# Short cuts for the removal per cycle

Computed today: a two-step site model of atomic-layer etching, Ga₂O₃ with BCl₃ doses and argon ions. Each dose modifies a fraction $a$ of the bare sites, then the ions remove a fraction $b$ of the modified ones. Ion time stays at 10 s; only the dose time $t_m$ changes. The steady removal, in layers per cycle, is $r = ab/(a+b-ab)$. I want to know when I can get away with $ab$, $a$ or $b$ alone.

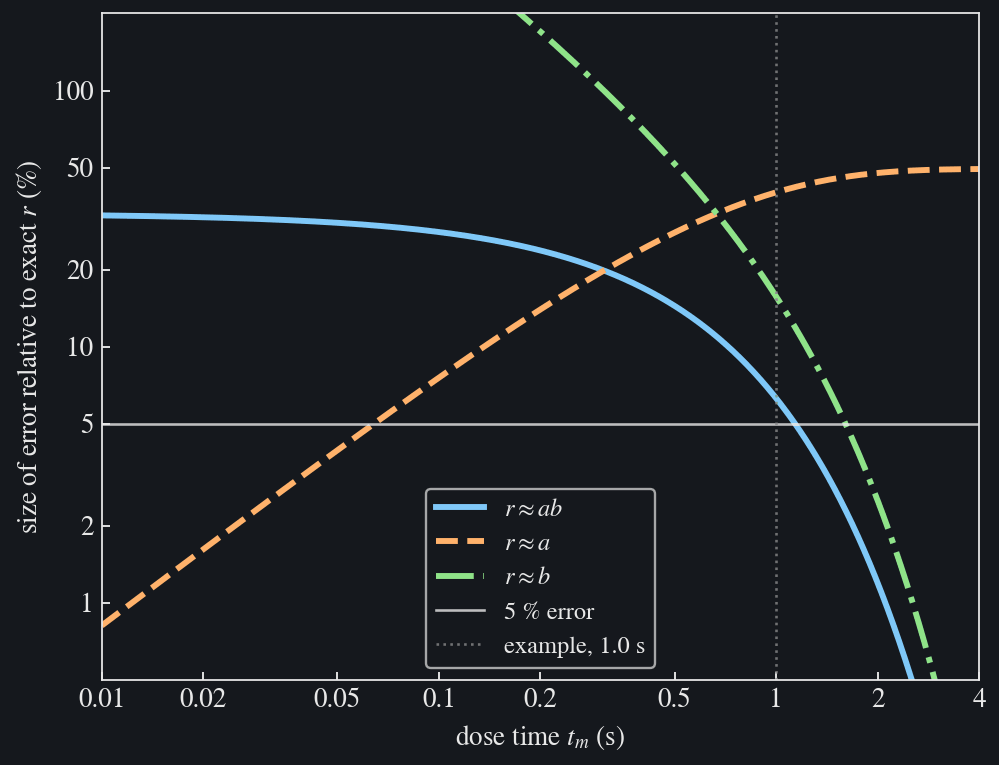

The blue curve goes flat on the left, the orange one on the right. Do the two plateaus have the same origin?

My guess is leftovers. A modified site that the ions miss stays modified and gets another chance next cycle. With very short doses, nearly every site that gets modified is removed long before its successor is modified in turn, so $r \to a$. The product $ab$ gives each modified site only one chance, so it should miss a fraction $1-b$ of the removal. Blue levels off near 33 %, hence $b \approx 0.67$.

With long doses, every site is modified again before the ions arrive, so $r \to b$. Using $a \approx 1$ instead should then overshoot by

$$\frac{1-b}{b} \approx \frac{0.33}{0.67} \approx 0.49 .$$

The right end of the orange curve agrees. One number, read on the left, fixes the plateau on the other side.

Now the useful part. From the formula for $r$, the relative errors are:

- $ab$: too low by $(1-a)(1-b)$
- $a$: too high by $a(1-b)/b$

For 5 %, the product needs $1-a < 0.05/0.33 \approx 0.15$, so the dose must modify at least about 85 % of the bare sites. The single fraction $a$ needs $a < 0.05/0.49 \approx 0.10$. On the time axis, where blue and orange meet the 5 % line:

| Use | Dose time |
|---|---|
| $r \approx a$ | below about 0.06 s |
| full formula | about 0.06 to 1.1 s |
| $r \approx ab$ | above about 1.1 s |

The example at 1.0 s falls just inside the middle band. If I kept only the two short cuts and always took the better one, the worst case would be where blue and orange cross, near 0.3 s. The height of that crossing is reason enough to keep the full formula.

Green, $r \approx b$, gets under the line too, but later than blue, so it adds no new range.

Note for reuse: the seconds rest on an assumed reaction probability, which sets the modification rate at 1.66 s⁻¹. Another rate shifts the times, but the limits $a \approx 0.10$ and $a \approx 0.85$ stay put as long as $b$ does.